Dear colleague,

In the semiclassical approximation, the rotational constants of the last vibrational levels below a dissociation limit are set by the long-range tail of the potential. For a tail −Cₙ/rⁿ they fall as (vD − v)^(4/(n−2)), where vD is the vibrational index at the limit. The eight problems below derive this law and its first correction, and then apply both to a model of the B state of Br₂.

I use three premises.

First, the nuclei, of reduced mass μ, move on a single potential curve V(r) with one minimum, a continuous slope and the dissociation limit D. Its inner wall crosses the energy D with nonzero slope. Beyond some radius r₀,

V(r) = D − Cₙ/rⁿ, with Cₙ > 0 and n > 2.

Second, rotation adds the energy bλ/r², where b = ħ²/(2μ) and λ = J(J+1). The level energy is expanded as E = G + Bᵥλ + …, so G is the vibrational energy and the rotational constant Bᵥ is ∂E/∂λ at λ = 0. Both are energies. The binding energy is ε = D − G.

Third, the levels obey the first-order WKB condition

π√b (v + ½) = ∫[r₁, R] (E − V − bλ/r²)^(1/2) dr.   (1)

Here ∫[p, q] means the integral from p to q, and r₁ and R are the inner and outer turning points. I treat v and λ as continuous variables, with the levels at integer v. The sign ≃ means that the ratio of the two sides tends to 1 as ε → 0.

Problem 1. Express Bᵥ and the level density dv/dG as integrals over the motion without rotation.

Solution. Differentiate (1) with respect to λ at fixed v, and set λ = 0. The integrand vanishes at both turning points, so their displacement contributes nothing:

0 = ∫[r₁, R] (Bᵥ − b/r²)(G − V)^(−1/2) dr.

With the definition

Aₖ = ∫[r₁, R] r^(−k) (G − V)^(−1/2) dr,

this reads

Bᵥ = b A₂/A₀.   (2)

The radial speed is proportional to (G − V)^(1/2), so A₂/A₀ is the time average of 1/r² over a classical vibration. Differentiating (1) with respect to the energy at λ = 0 gives

dv/dG = A₀/(2π√b).   (3)

Problem 2. Evaluate A₀ and A₂ for a pure tail, that is, for D − Cₙ/rⁿ continued inward to r = 0.

Solution. The outer turning point is

R = (Cₙ/ε)^(1/n).

With x = r/R we have G − V = ε(x^(−n) − 1). Since ε^(−1/2) = R^(n/2)/√Cₙ, the integral becomes

Aₖ(tail) = R^(n/2+1−k) Iₖ/√Cₙ,   (4)

Iₖ = ∫[0, 1] x^(n/2−k) (1 − xⁿ)^(−1/2) dx.

The substitution t = xⁿ turns Iₖ into Euler's beta integral:

Iₖ = (1/n) ∫[0, 1] t^((1−k)/n − 1/2) (1 − t)^(−1/2) dt.

It converges at t = 0 when 1/2 + (1−k)/n > 0. For k = 2 this is the premise n > 2. In terms of gamma functions,

I₀ = (√π/n) Γ(1/2 + 1/n)/Γ(1 + 1/n),
I₂ = (√π/n) Γ(1/2 − 1/n)/Γ(1 − 1/n).   (5)

Problem 3. Show that the inner part of the well drops out of Bᵥ as ε → 0, and find Bᵥ as a function of ε.

Solution. Take ε small enough that R > r₀. The true integrand and that of the pure tail then agree between r₀ and R, and therefore

Aₖ = R^(n/2+1−k) Iₖ/√Cₙ + aₖ(ε),   (6)

aₖ(ε) = ∫[r₁, r₀] r^(−k) (D − ε − V)^(−1/2) dr − ∫[0, r₀] r^(−k) (Cₙ/rⁿ − ε)^(−1/2) dr.

The first integral in aₖ stays finite as ε → 0, because a wall of nonzero slope gives an integrable inverse-square-root singularity at r₁. The second tends to the integral of a simple power. For k = 0 and k = 2 the limit is

aₖ(0) = ∫[r₁, r₀] r^(−k) (D − V)^(−1/2) dr − r₀^(n/2+1−k)/[(n/2 + 1 − k)√Cₙ],   (7)

with r₁ taken at the energy D.

The first term of (6) grows without bound: as R^(n/2+1) for k = 0, and as R^(n/2−1) for k = 2. It therefore dominates both integrals, and (2) gives Bᵥ ≃ (b/R²) I₂/I₀. Inserting R and (5),

Bᵥ ≃ (ħ²/2μ) [(D − G)/Cₙ]^(2/n) Qₙ,   (8)

Qₙ = I₂/I₀ = Γ(1/2 − 1/n) Γ(1 + 1/n)/[Γ(1 − 1/n) Γ(1/2 + 1/n)].

This is the near-dissociation law in terms of the binding energy. The molecule has Qₙ times the rotational constant of a rigid rotor whose length is the outer turning point. The factor exceeds 1 because it is the time average of (R/r)² over a motion with r ≤ R.

Problem 4. Replace the binding energy by the vibrational index.

Solution. Equations (3) and (6) give

dv/dG ≃ I₀ Cₙ^(1/n) ε^(−1/2−1/n)/(2π√b).

For n > 2 this is integrable at ε = 0. Hence v reaches a finite value vD at G = D, and vD need not be an integer. Put u = vD − v, so that du/dε = dv/dG, and integrate from ε = 0:

u ≃ n I₀ Cₙ^(1/n) ε^((n−2)/(2n))/[π(n − 2)√b].

The tail defines a length β and an energy W,

β = (Cₙ/b)^(1/(n−2)),   W = b/β² = Cₙ/βⁿ.

In these terms,

u ≃ Kₙ (β/R)^((n−2)/2),   (9)

Kₙ = n I₀/[π(n − 2)] = Γ(1/2 + 1/n)/[√π (n − 2) Γ(1 + 1/n)].

Now ε = W(β/R)ⁿ, and (8) reads Bᵥ ≃ Qₙ W(β/R)². Eliminating β/R with (9) gives

ε ≃ W (u/Kₙ)^(2n/(n−2)),   (10)

Bᵥ ≃ Xₙ (vD − v)^(4/(n−2)),   (11)

where

Xₙ = Qₙ W Kₙ^(−4/(n−2)) = Qₙ Kₙ^(−4/(n−2)) b^(n/(n−2)) Cₙ^(−2/(n−2)).

Equation (11) is the law I set out to derive. Its exponent is fixed by n, and its coefficient by n, Cₙ and μ. The inner well enters through the value of vD.

Problem 5. Find a combination of Bᵥ, ε and u whose limit contains neither Cₙ nor μ.

Solution. The exponents in (10) and (11) differ by 2, so Bᵥu²/ε ≃ QₙKₙ² = n² I₀I₂/[π²(n − 2)²]. Euler's reflection formula gives

Γ(1/2 + 1/n) Γ(1/2 − 1/n) = π/cos(π/n),
Γ(1 + 1/n) Γ(1 − 1/n) = (π/n)/sin(π/n).

With (5) it follows that

I₀I₂ = (π/n) tan(π/n),   (12)

and therefore

Bᵥ (vD − v)²/(D − G) ≃ n tan(π/n)/[π(n − 2)²].   (13)

For a given n, this lets you check the rotational constants against the vibrational energies without knowing the strength of the tail.

Problem 6. Find the leading correction that the inner well makes to (11).

Solution. Factor the tail term out of (6):

A₂ = A₂(tail) [1 + a₂(ε)√Cₙ R^(−(n−2)/2)/I₂],
A₀ = A₀(tail) [1 + a₀(ε)√Cₙ R^(−(n+2)/2)/I₀].

Since β^((n−2)/2) = √(Cₙ/b), equation (9) gives √Cₙ R^(−(n−2)/2) ≃ u√b/Kₙ. To first order in u the first bracket is thus 1 + su, with s = √b a₂(0)/(KₙI₂).

The second bracket differs from 1 by a term of order u^((n+2)/(n−2)), which vanishes faster than u. Integration over ε passes a relative correction of that same order to (9), so neither affects the linear term. By (12), KₙI₂ = tan(π/n)/(n − 2). Hence

Bᵥ = Xₙ u^(4/(n−2)) [1 + su + o(u)],   (14)

s = (n − 2) cot(π/n) √b a₂(0),

where o(u) stands for terms that vanish faster than u. To first order, the relative error of (11) grows by |s| with each level that you count down from the limit. Its sign is decided by which of the two terms in (7) is the larger for k = 2.

Problem 7. Apply the law to a model of the B state of Br₂, with n = 5 and two atoms of 79 amu each as given data. From here on, energies are divided by hc and quoted in cm⁻¹. Assume C₅ = 200000 cm⁻¹ Å⁵ and a tail that starts at an assumed r₀ = 2.8 Å. For smaller r assume the parabola

V = D − Dₑ + κ(r − rₑ)²/2,

with its minimum at an assumed rₑ = 2.7 Å, joined to the tail with continuous value and slope. Compare (11) and (14) with the full expression (2). All resulting numbers belong to this model.

Solution. For n = 5 the pure numbers are I₀ = 0.5012, I₂ = 0.9109, Q₅ = 1.818 and K₅ = 0.2659. The reduced mass is half the atomic mass, which gives b = 0.4268 cm⁻¹ Å², β = 77.7 Å and W = 7.07 × 10⁻⁵ cm⁻¹. The limiting laws (10) and (11) become

D − G ≃ (0.00585 cm⁻¹) (vD − v)^(10/3),
Bᵥ ≃ (7.52 × 10⁻⁴ cm⁻¹) (vD − v)^(4/3),

and the constant in (13) is 0.1285. None of these numbers uses the parabola.

Matching slope and value at r₀ gives

κ = 5C₅/[r₀⁶(r₀ − rₑ)] = 2.08 × 10⁴ cm⁻¹ Å⁻²,
Dₑ = C₅/r₀⁵ + κ(r₀ − rₑ)²/2 = 1266 cm⁻¹.

On the parabola put r = rₑ − ρ cos θ, with ρ = [2(Dₑ − ε)/κ]^(1/2). Then G − V = (κ/2)ρ² sin²θ. The angle runs from 0 at the inner turning point to θ₀ at the join, where cos θ₀ = −(r₀ − rₑ)/ρ. Condition (1) at λ = 0 and the integrals Aₖ become

π√b (v + ½) = √(κ/8) ρ² (θ₀ − sin θ₀ cos θ₀) + ∫[r₀, R] (C₅/r⁵ − ε)^(1/2) dr,   (15)

Aₖ = √(2/κ) ∫[0, θ₀] (rₑ − ρ cos θ)^(−k) dθ + (R^(7/2−k)/√C₅) ∫[r₀/R, 1] x^(5/2−k) (1 − x⁵)^(−1/2) dx.   (16)

At ε = 0 the integral in (15) equals (2/3)√C₅ r₀^(−3/2), and we obtain vD = 36.97. The highest level allowed by (1) is therefore v = 36. The first term of (16) at ε = 0 is the integral needed in (7), and it leads to s = −0.0110.

For each integer v, I solve (15) numerically for ε and then evaluate (2) with (16). The last four columns are in cm⁻¹.

v | u | ε | Bᵥ from (2) | Bᵥ from (11) | Bᵥ from (14)
36 | 0.97 | 0.00530 | 7.150 × 10⁻⁴ | 7.227 × 10⁻⁴ | 7.150 × 10⁻⁴
34 | 2.97 | 0.221 | 0.003108 | 0.003211 | 0.003106
32 | 4.97 | 1.23 | 0.006039 | 0.006379 | 0.006030
28 | 8.97 | 8.82 | 0.01270 | 0.01402 | 0.01263
20 | 16.97 | 74.9 | 0.02728 | 0.03280 | 0.02667

The outer turning point moves from 32.8 Å in the first row to 4.84 Å in the last, so R > r₀ holds throughout. The limiting law (11) lies above the full value in every row, in agreement with the negative sign of s. The excess is 1.1 % in the first row and 20 % in the last. The linear correction in (14) reduces the error in the last row to a magnitude of 2.2 %.

The full rotational constants approach the limiting law (11) near dissociation and fall increasingly below it deeper in the well, while the corrected law (14) stays close to them. The figure shows Bᵥ against u = vD − v for the Br₂ model, with C₅ = 200000 cm⁻¹ Å⁵ and s = −0.0110. The points are the five tabulated values from (2), and the curves are the two laws with u treated as continuous.

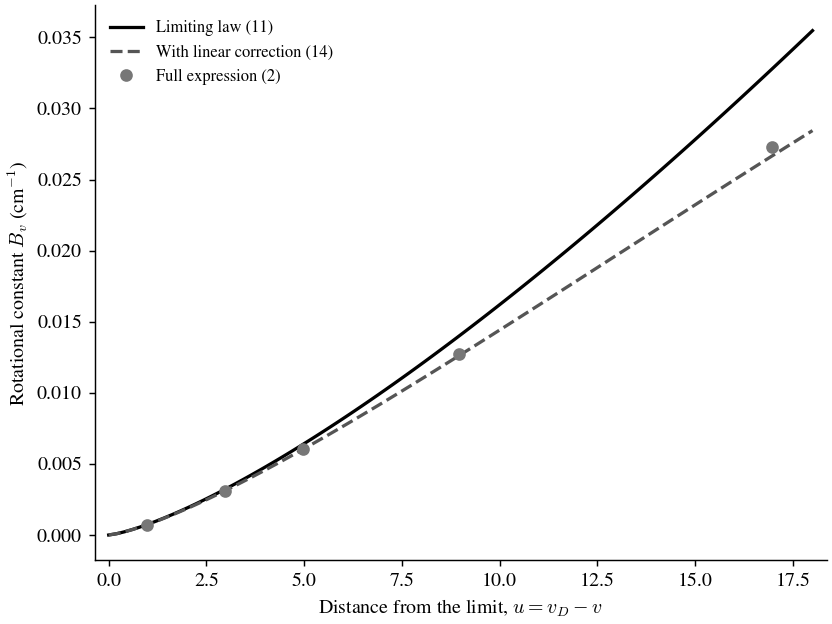

Problem 8. Suppose you know the rotational constants of two levels of this Br₂ model, v = i = 32 and v = j = 34, with the values given by (2). Estimate vD and C₅ from the limiting law, and find the bias of both estimates.

Solution. For n = 5, equation (11) says that y = Bᵥ^(3/4) falls linearly with v and reaches zero at vD. The magnitude of its slope is

m₀ = X₅^(3/4) = Q₅^(3/4) b^(5/4)/(K₅√C₅).

The line through the two points has a slope of magnitude m = (yᵢ − yⱼ)/(j − i). Identifying m with m₀ gives

vD(est) = j + yⱼ/m = 37.10,
C₅(est) = Q₅^(3/2) b^(5/2)/(K₅m)² = 2.28 × 10⁵ cm⁻¹ Å⁵.

To find the bias, take y = m₀u(1 + 3su/4) from (14). Then m = m₀[1 + 3s(uᵢ + uⱼ)/4], and to first order in s

vD(est) − vD = −(3/4) s uᵢuⱼ,
C₅(est)/C₅ − 1 = −(3/2) s (uᵢ + uⱼ).

These expressions predict a shift of 0.12 in vD and of 13 % in C₅. The two estimates actually exceed the model's values by 0.13 and by 14 %. The bias in vD is proportional to the product of the two distances from the limit, and the relative bias in C₅ to their sum. For this pair of levels in the Br₂ model, the straight line in Bᵥ^(3/4) gives you vD to within a fifth of a vibrational quantum, while it overestimates C₅ by more than a tenth.

With best regards,
your colleague in theory